# Bond contraction from core orthogonalisation

I work in atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr ($a_0$), energies are in hartree ($E_h$), and the speed of light is $1/\alpha$, with $\alpha$ the fine-structure constant. The nuclei are fixed: a heavy centre A sits at the origin and a ligand centre B at distance $R$ on the positive $z$ axis. Orbitals are real, $o_{fg}=\langle f|o|g\rangle$ for a one-electron operator $o$, and a prime means $d/dR$.

I let relativity enter through the scalar one-electron operator

$$h=-\frac{\alpha^2}{8}p^4+\frac{\alpha^2}{8}\nabla^2V. \tag{1}$$

The first term is the mass-velocity term, and I define its matrix elements by $\langle f|p^4|g\rangle=\langle\nabla^2f|\nabla^2g\rangle$. The second is the Darwin term, with $V(r)$ the spherical potential energy of an electron in the field of A. Spin–orbit coupling and the Darwin term of the ligand are outside the model. I multiply $h$ by a counting parameter $\lambda$, work to first order in it, and set $\lambda=1$ at the end.

## Problem 1. Which orbitals enter the first-order energy?

A normalised trial function depends on parameters $t$, among them the sizes of its orbitals. Its energy is $W_0(t,R)+\lambda W_1(t,R)$, where $W_0$ is the nonrelativistic energy and $W_1$ is the expectation value of $\sum_i h(i)$ over the electrons. Both are smooth, and $W_0$ has a stationary point $t_0(R)$ with a nonsingular Hessian. Find the stationary energy through first order, and work out the case of a 1s function in $V=-Z/r$.

**Solution.** By the implicit function theorem the stationary point moves to $t=t_0+\lambda t_1+O(\lambda^2)$. I insert this and expand:

$$E=W_0(t_0,R)+\lambda\left[t_1\cdot\frac{\partial W_0}{\partial t}+W_1\right]_{t_0}+O(\lambda^2).$$

The gradient of $W_0$ vanishes at $t_0$, so $t_1$ drops out. With $\Psi_0$ the nonrelativistic function,

$$E=E_0(R)+\lambda\,\mathcal E_1(R)+O(\lambda^2),\qquad \mathcal E_1=\Big\langle\Psi_0\Big|\sum_i h(i)\Big|\Psi_0\Big\rangle. \tag{2}$$

For the example I take $\psi=(t^3/\pi)^{1/2}e^{-tr}$. Then $\nabla^2\psi=(t^2-2t/r)\psi$, $\langle1/r\rangle=t$ and $\langle1/r^2\rangle=2t^2$, which give $\langle p^4\rangle=5t^4$. With $\nabla^2V=4\pi Z\delta(\mathbf r)$ I have

$$W_0=\frac{t^2}{2}-Zt,\qquad W_1=\alpha^2\left(-\frac{5t^4}{8}+\frac{Zt^3}{2}\right).$$

At $t_0=Z$ the slope of $W_1$ is $-\alpha^2Z^3$, so the stationary exponent is $t=Z+\lambda\alpha^2Z^3+O(\lambda^2)$. The stationary energy of this trial function is

$$E=-\frac{Z^2}{2}-\lambda\frac{\alpha^2Z^4}{8}-\lambda^2\frac{\alpha^4Z^6}{2}+O(\lambda^3).$$

The orbital contracts in first order, but its contraction first changes the energy in second order. The first-order term is $W_1$ evaluated with the uncontracted orbital.

## Problem 2. From an energy correction to a length correction

Let $E_0$ have a minimum at $R_0$ with force constant $k=E_0''(R_0)>0$. Find the first-order displacement $\delta R$ of the minimum.

**Solution.** I put $R=R_0+\lambda\,\delta R$ into the condition $E'=0$. Since $E_0'(R_0)=0$, the terms linear in $\lambda$ give $k\,\delta R+\mathcal E_1'(R_0)=0$, or

$$\delta R=-\frac{\mathcal E_1'(R_0)}{k}. \tag{3}$$

A negative $\delta R$ is a contraction. It occurs when $\mathcal E_1$ falls as the atoms approach each other. A part of $\mathcal E_1$ that is independent of $R$ has no effect on the length, whatever its size, so from here on I measure $\mathcal E_1$ from its value at $R\to\infty$. By (2) and (3), the first-order change of length follows from nonrelativistic wave functions at neighbouring distances.

## Problem 3. The ligand function in the presence of a core

As the premise of the model I take $\Psi_0$ to be a single determinant. It contains doubly occupied orthonormal core orbitals $c$, attached rigidly to A, and $n=1$ or $2$ electrons in a normalised function $\chi$, spherical about B and attached rigidly to it. Define

$$S_c=\langle c|\chi\rangle,\qquad \sigma=\sum_cS_c^2,$$

and suppose that $\chi$ is not a combination of core orbitals, so that $\sigma<1$ by Bessel's inequality. Find the expectation value of a spin-free one-electron operator $\sum_i o(i)$.

**Solution.** A determinant is unchanged when I subtract from one column multiples of the others. Every core orbital is present with both spins, so for either spin I may replace $\chi$ by $\chi-\sum_cS_cc$. This function is orthogonal to each core orbital, and its squared norm is $1-2\sigma+\sigma=1-\sigma$. The normalised determinant is therefore built from the core orbitals and

$$\phi=\frac{\chi-\sum_cS_c\,c}{\sqrt{1-\sigma}}. \tag{4}$$

These orbitals are orthonormal, so the Slater–Condon rule for one-electron operators gives $2\sum_co_{cc}+n\,o_{\phi\phi}$. With $a$ and $c$ both running over the core,

$$o_{\phi\phi}=\frac{o_{\chi\chi}-2\sum_cS_c\,o_{c\chi}+\sum_{a,c}S_aS_c\,o_{ac}}{1-\sigma}. \tag{5}$$

The orthogonalisation thus expresses the antisymmetry of $\Psi_0$. It attaches to the ligand function a copy of each core orbital, with amplitude $-S_c/\sqrt{1-\sigma}$. The shapes of the copies are fixed, while their amplitudes depend on $R$.

## Problem 4. Isolating the core block

Let the core orbitals have definite angular momentum $l$ about A, with at most one radial function for each $l$. Split $\mathcal E_1$ into a part that contains the core expectation values $h_{cc}$ and a remainder.

**Solution.** The operator (1) commutes with rotations about A. It therefore has no matrix elements between different spherical harmonics, and with one radial function for each $l$ the matrix $h_{ac}$ is diagonal. The function $\chi$ is symmetric about the $z$ axis, so core orbitals with $m\neq0$ have $S_c=0$. An s shell and a p shell thus contribute one overlap each, from s and from $p_\sigma=p_z$.

The sum $2\sum_ch_{cc}$ is independent of $R$ and drops out. As $R\to\infty$ the overlaps vanish and $h_{\phi\phi}$ tends to the mass-velocity energy of the free ligand function, $h_\infty=-\tfrac18\alpha^2\langle\nabla^2\chi|\nabla^2\chi\rangle$. Hence $\mathcal E_1=n(h_{\phi\phi}-h_\infty)$, and (5) gives $\mathcal E_1=E_1+X$ with

$$E_1(R)=\sum_cE_c,\qquad E_c=\frac{n\,S_c^2\,h_{cc}}{1-\sigma}, \tag{6}$$

$$X=\frac{n}{1-\sigma}\left[(h_{\chi\chi}-h_\infty)+\sigma h_\infty-2\sum_cS_c\,h_{c\chi}\right]. \tag{7}$$

I call $E_1$ the core block. The core-orthogonalisation model consists in using $E_1$ for $\mathcal E_1$, and I evaluate the omitted $X$ in Problem 11. All terms of (6) share the denominator $1-\sigma$, because they come from one normalised function. For a single overlapping core orbital, (6) reduces to $nS^2h_{cc}/(1-S^2)$.

## Problem 5. The sign of the core expectation value

Take the core orbitals to be bound eigenfunctions of $p^2/2-Z/r$, with effective charge $Z$ and principal quantum number $N$, and use $V=-Z/r$ in (1). Find $h_{cc}$ and its sign.

**Solution.** I use the hydrogenic results

$$\varepsilon=-\frac{Z^2}{2N^2},\quad \Big\langle\frac1r\Big\rangle=\frac{Z}{N^2},\quad \Big\langle\frac1{r^2}\Big\rangle=\frac{Z^2}{N^3(l+\frac12)},\quad c(0)^2=\frac{Z^3}{\pi N^3}\delta_{l0},$$

where $\varepsilon$ is the eigenvalue. The Schrödinger equation gives $\nabla^2c=-2(\varepsilon+Z/r)c$, so

$$\langle p^4\rangle=4\left[\varepsilon^2+2\varepsilon Z\Big\langle\frac1r\Big\rangle+Z^2\Big\langle\frac1{r^2}\Big\rangle\right]=\frac{4Z^4}{N^3}\left[\frac{1}{l+\frac12}-\frac{3}{4N}\right].$$

The Darwin operator is $\tfrac12\pi\alpha^2Z\,\delta(\mathbf r)$. The two expectation values are therefore

$$h^{\rm MV}_{cc}=-\frac{\alpha^2Z^4}{2N^3}\left[\frac{1}{l+\frac12}-\frac{3}{4N}\right],\qquad h^{\rm D}_{cc}=\frac{\alpha^2Z^4}{2N^3}\,\delta_{l0}.$$

With $b_0=1$ and $b_l=2/(2l+1)$ for $l\ge1$, their sum is

$$h_{cc}=-\frac{\alpha^2Z^4}{2N^3}\left(b_l-\frac{3}{4N}\right). \tag{8}$$

For $l=0$ the bracket is positive because $3/(4N)<1$. For $1\le l\le N-1$ I have $b_l\ge2/(2N-1)>1/N$, so it is positive again. Every $h_{cc}$ is thus negative: the Darwin term cancels part of the mass-velocity term in an s orbital and vanishes in the others. By (6), $E_1<0$ as soon as one overlap differs from zero.

## Problem 6. How the overlap decays

Take $\chi=(\zeta^3/\pi)^{1/2}e^{-\zeta r_B}$, where $r_B$ is the distance from B, and let $\zeta<Z/N$. Find the behaviour of $S_c$ at large $R$.

**Solution.** The value of $\chi$ at the heavy nucleus is $\chi_0=(\zeta^3/\pi)^{1/2}e^{-\zeta R}$, so $\chi/\chi_0=e^{\zeta(R-r_B)}$. The triangle inequality $R-r_B\le r$ bounds this ratio by $e^{\zeta r}$. At a fixed point in space, $R-r_B\to z$ as $R\to\infty$. A core orbital is a polynomial times $e^{-Zr/N}$, so $|c|\,e^{\zeta r}$ is integrable, and dominated convergence gives

$$\frac{S_c}{\chi_0}\to C_c=\int c\,e^{\zeta z}\,d^3r.$$

For the slope I use $\partial\chi/\partial R=-\zeta\chi\,\partial r_B/\partial R$. The last factor is at most 1 in magnitude and tends to 1, so the same argument gives $S_c'/\chi_0\to-\zeta C_c$. For a nonvanishing overlap I define the local decay constant

$$\gamma_c(R)=-\frac{S_c'}{S_c}. \tag{9}$$

If $C_c\neq0$, then $\gamma_c\to\zeta$: the overlap decays exponentially, with the exponent of the ligand function. At a finite bond length I use the local value. The function $S_c(R_0)\,e^{-\gamma_c(R-R_0)}$, with $\gamma_c$ taken at $R_0$, has the value and the slope of the overlap there. By (6), these two quantities for each core orbital, together with the constants $h_{cc}$, determine the derivative $E_1'(R_0)$ of the core block.

## Problem 7. The contraction

Find $\delta R$ from the core block. Specialise to overlaps with a common decay constant $\gamma$, and then to leading order in $\sigma$.

**Solution.** From (9), $(S_c^2)'=-2\gamma_cS_c^2$. The normalisation factor has the derivative

$$\left(\frac{1}{1-\sigma}\right)'=-\frac{2G}{1-\sigma},\qquad G=\frac{\sum_c\gamma_cS_c^2}{1-\sigma}.$$

The product rule then gives

$$-\left(\frac{nS_c^2}{1-\sigma}\right)'=g_c,\qquad g_c=\frac{2nS_c^2\,(\gamma_c+G)}{1-\sigma}. \tag{10}$$

The $h_{cc}$ do not depend on $R$, so $-E_1'=\sum_cg_ch_{cc}$. With everything evaluated at $R_0$, (3) becomes

$$\delta R=\frac1k\sum_cg_c\,h_{cc}=\frac2k\sum_c(\gamma_c+G)\,E_c. \tag{11}$$

If every overlap decreases in magnitude with distance, all $\gamma_c$ and $G$ are positive. Each $E_c$ is negative by Problem 5, and so $\delta R<0$.

For a common decay constant, $G=\gamma\sigma/(1-\sigma)$ and $\gamma+G=\gamma/(1-\sigma)$. I obtain

$$\delta R=\frac{2\gamma E_1}{k\,(1-\sigma)}=\frac{2\gamma E_1}{k}\,\big[1+O(\sigma)\big]. \tag{12}$$

The factor 2 arises because the energy is quadratic in the overlap. The short form $2\gamma E_1/k$ falls below the magnitude of the full expression by the fraction $\sigma$, which is the contribution from the changing normalisation. For unequal decay constants the corresponding short form follows from (11) by dropping $G$. It reads $2\bar\gamma E_1/k$, with the weighted mean $\bar\gamma=\sum_c\gamma_cE_c/E_1$.

## Problem 8. Which force has been weakened?

Define the Pauli kinetic repulsion $\Delta T$ as the kinetic energy of the determinant minus that of the separated core and ligand. Show how $E_1$ modifies its core block.

**Solution.** I apply (5) to $T=p^2/2$. This operator is also diagonal among the core orbitals, and $T_{\chi\chi}$ is independent of $R$. Hence $\Delta T=n(T_{\phi\phi}-T_{\chi\chi})=T_P+Y$, where

$$T_P=\frac{n\sum_cS_c^2\,T_{cc}}{1-\sigma},\qquad Y=\frac{n}{1-\sigma}\Big[\sigma T_{\chi\chi}-2\sum_cS_c\,T_{c\chi}\Big]. \tag{13}$$

The virial theorem for the Coulomb potential gives $T_{cc}=Z^2/(2N^2)$. The core block $T_P$ is positive, and by (10) it exerts the force $-T_P'=\sum_cg_cT_{cc}$. For positive $\gamma_c$ this force pushes the atoms apart.

Equations (6) and (13) weight the core orbitals identically, so I can add them term by term:

$$T_P+E_1=\frac{n\sum_cS_c^2\,T_{cc}\,(1-\eta_c)}{1-\sigma},\qquad \eta_c=-\frac{h_{cc}}{T_{cc}}=\frac{(Z\alpha)^2}{N}\left(b_l-\frac{3}{4N}\right). \tag{14}$$

For $Z\alpha<1$ each $\eta_c$ lies between 0 and 1. Each core orbital's share of the repulsion, and of the outward force, is reduced by the fraction $\eta_c$. The force lost is $\sum_cg_cT_{cc}\eta_c$, which by (11) equals $-k\,\delta R$. The bond shortens until the restoring force of $E_0$ makes up this loss.

The negative sign originates in the kinetic energy of a relativistic electron,

$$\frac{\sqrt{1+\alpha^2p^2}-1}{\alpha^2}=\frac{p^2}{2}-\frac{\alpha^2p^4}{8}+O(\alpha^4),$$

whose second term is the mass-velocity operator. The momentum that the core copies bring into $\phi$ costs less energy than $p^2/2$. In (14) the orbitals and overlaps are the nonrelativistic ones, so the repulsion is lowered without any contracted atomic orbital.

## Problem 9. Reducing the two-centre integrals

For an s and a $p_\sigma$ core orbital, reduce $S_c$, $T_{c\chi}$ and $h_{c\chi}$ to radial integrals.

**Solution.** I write $c_s=f_0(r)/\sqrt{4\pi}$ and $c_p=\sqrt{3/(4\pi)}\,f_1(r)\cos\theta$, with $\theta$ measured from the $z$ axis. With $\rho=2Zr/N$ the radial functions are

$$f_l=(-1)^{N-l-1}\left(\frac{2Z}{N}\right)^{3/2}\sqrt{\frac{(N-l-1)!}{2N\,(N+l)!}}\;\rho^l\,e^{-\rho/2}\,L^{2l+1}_{N-l-1}(\rho).$$

The Laguerre polynomials are normalised by $L^q_j(0)=\binom{j+q}{j}$, and the sign makes the outermost radial lobe positive.

At fixed $r$ I replace $\theta$ by $r_B$, using $r_B^2=r^2+R^2-2rR\cos\theta$. Then $\sin\theta\,d\theta=r_B\,dr_B/(rR)$ and $\cos\theta=(r^2+R^2-r_B^2)/(2rR)$. The angular integrals become combinations of

$$D_j=\int_{|R-r|}^{R+r}r_B^{\,j}\,e^{-\zeta r_B}\,dr_B=J_j(|R-r|)-J_j(R+r).$$

Integration by parts gives $J_0(x)=e^{-\zeta x}/\zeta$ and $J_j(x)=[x^je^{-\zeta x}+jJ_{j-1}(x)]/\zeta$. Collecting the normalisation constants, I find

$$S_c=\int_0^\infty f_l\,K_l\,dr,\qquad K_0=\frac{\zeta^{3/2}}{R}\,rD_1,\qquad K_1=\frac{\sqrt3\,\zeta^{3/2}}{2R^2}\left[(r^2+R^2)D_1-D_3\right]. \tag{15}$$

Since $\nabla^2\chi=(\zeta^2-2\zeta/r_B)\chi$, the kernel for $\nabla^2\chi$ follows from $K_l$ by the replacement $D_j\to\zeta^2D_j-2\zeta D_{j-1}$. I call it $M_l$. Using $\nabla^2c=-2(\varepsilon+Z/r)c$ in the mass-velocity element, I get

$$T_{c\chi}=-\frac12\int_0^\infty f_lM_l\,dr,\qquad h_{c\chi}=\frac{\alpha^2}{4}\int_0^\infty\Big(\varepsilon+\frac Zr\Big)f_lM_l\,dr+\frac{\pi\alpha^2Z}{2}\,c(0)\,\chi_0. \tag{16}$$

The ligand's own elements follow from the 1s integrals of Problem 1:

$$T_{\chi\chi}=\frac{\zeta^2}{2},\qquad h_\infty=-\frac{5\alpha^2\zeta^4}{8},\qquad h_{\chi\chi}-h_\infty=\frac{\pi\alpha^2Z}{2}\,\chi_0^2. \tag{17}$$

## Problem 10. CsH with Cs 5s and 5p cores

Model CsH as a $5s^25p^6$ core on Cs and a hydride pair, $n=2$, in $\chi$. The core orbitals are those of Problem 5 with $N=5$ and an assumed effective charge $Z=$ 20. The deeper shells are represented by this charge and take no part in the orthogonalisation. The hydride exponent is assumed to be $\zeta=$ 0.7 $a_0^{-1}$. The nonrelativistic curve $E_0$ is specified independently, by an assumed bond length $R_0=$ 250 pm and an assumed force constant $k=$ 50 N/m. Find $E_1$, the contraction and the reduction of the kinetic repulsion.

**Solution.** In atomic units $R_0=$ 4.72 and $k=$ 0.0321. The core exponent $Z/N=$ 4.0 exceeds $\zeta$, as Problem 6 requires. The two $5p_\pi$ orbitals have zero overlap with $\chi$, which leaves 5s and $5p_\sigma$.

I integrate (15) numerically at $R_0$ and take the decay constants (9) from a central difference in $R$, with a step of 0.002 $a_0$ to either side. The core expectation values come from (8), whose bracket is $1-\frac{3}{20}$ for 5s and $\frac23-\frac{3}{20}$ for 5p. Equations (6), (11) and (14) supply the last three rows.

| Quantity | 5s | $5p_\sigma$ |
|---|---|---|
| $S_c$ | 0.127 | 0.110 |
| $\gamma_c$ ($a_0^{-1}$) | 0.612 | 0.606 |
| $h^{\rm MV}_{cc}$ (eV) | −1.72 | −0.479 |
| $h^{\rm D}_{cc}$ (eV) | 0.927 | 0 |
| $h_{cc}$ (eV) | −0.788 | −0.479 |
| $E_c$ (meV) | −26.1 | −11.9 |
| Term of $\delta R$ (pm) | −1.99 | −0.896 |
| $\eta_c$ (%) | 0.362 | 0.220 |

Both decay constants are positive and lie below the limiting value $\zeta$. The overlaps give $\sigma=$ 0.0281 and $G=$ 0.0176 $a_0^{-1}$. Adding the two columns, I find

$E_1=$ −37.9 meV and $\delta R=$ −2.88 pm.

Both shells shorten the bond, and 5s gives the larger share. The weighted decay constant is $\bar\gamma=$ 0.610 $a_0^{-1}$, with which the short form $2\bar\gamma E_1/k$ gives −2.80 pm.

Both orbitals have $T_{cc}=$ 8 $E_h$, so the core block of the kinetic repulsion is $T_P=$ 0.463 $E_h$. Its outward force is 0.580 $E_h/a_0$. Relativity removes 0.302 % of this force, and the lost force divided by $k$ is the magnitude of $\delta R$ found above.

## Problem 11. What the core block leaves out in CsH

For the same model, evaluate the remainders $X$ and $Y$, and find the first-order change of length from the whole of $\mathcal E_1$.

**Solution.** I first compare the two parts of (4) at the heavy nucleus, where $c_p$ vanishes. The bare ligand function has $\chi_0=$ 0.0121 $a_0^{-3/2}$, while the 5s copy has $S_sc_s(0)=$ 0.572 $a_0^{-3/2}$, larger by a factor of 47.3. The Darwin energy of $\phi$ is proportional to $[\chi_0-S_sc_s(0)]^2$, so its largest term is the one that belongs to the core block.

The comparison of the two parts of (4) extends along the bond axis, where I plot $\phi$, the bare $\chi$ and the two core copies $-S_cc/\sqrt{1-\sigma}$ on a logarithmic scale of distance, for $Z=$ 20, $\zeta=$ 0.7 $a_0^{-1}$ and $R_0=$ 4.72 $a_0$. Near the proton $\phi$ almost coincides with $\chi$. Inside the core it follows the rapid oscillations of the copies, and at the Cs nucleus the 5s copy makes it larger in magnitude than at the proton, although $\sigma$ is only 0.0281.

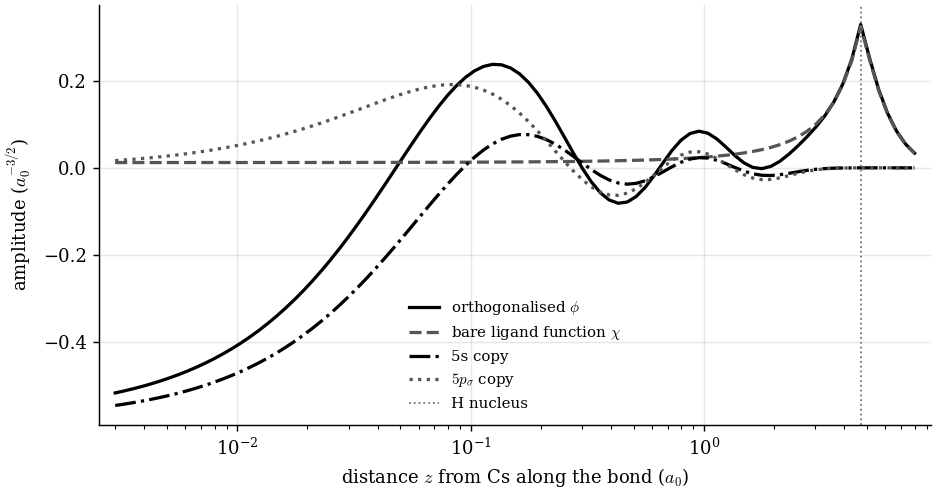

From (16), the cross elements $h_{c\chi}$ are 2.49 meV for 5s and 0.0050 meV for $5p_\sigma$. With (17), equation (7) gives $X=$ −1.30 meV. This has the sign of $E_1$ and amounts to 3.4 % of it. The kinetic remainder in (13) is $Y=$ 0.0157 $E_h$, or 3.4 % of $T_P$.

The length depends on the slope of the remainder, so I evaluate (7) on both sides of $R_0$ and take a central difference. The additional displacement is $-X'/k=$ −0.106 pm, less than a tenth of the core-block value in magnitude.

For this model of CsH, with its assumed $Z$, $\zeta$, $R_0$ and $k$, the whole first-order change of bond length is therefore −2.99 pm, of which the core block (11) supplies −2.88 pm. The 5s, 5p and hydride functions used to obtain it contain no $\alpha$. The core-block contraction comes from the lower energy cost of the 5s and 5p copies that antisymmetry places in the hydride orbital.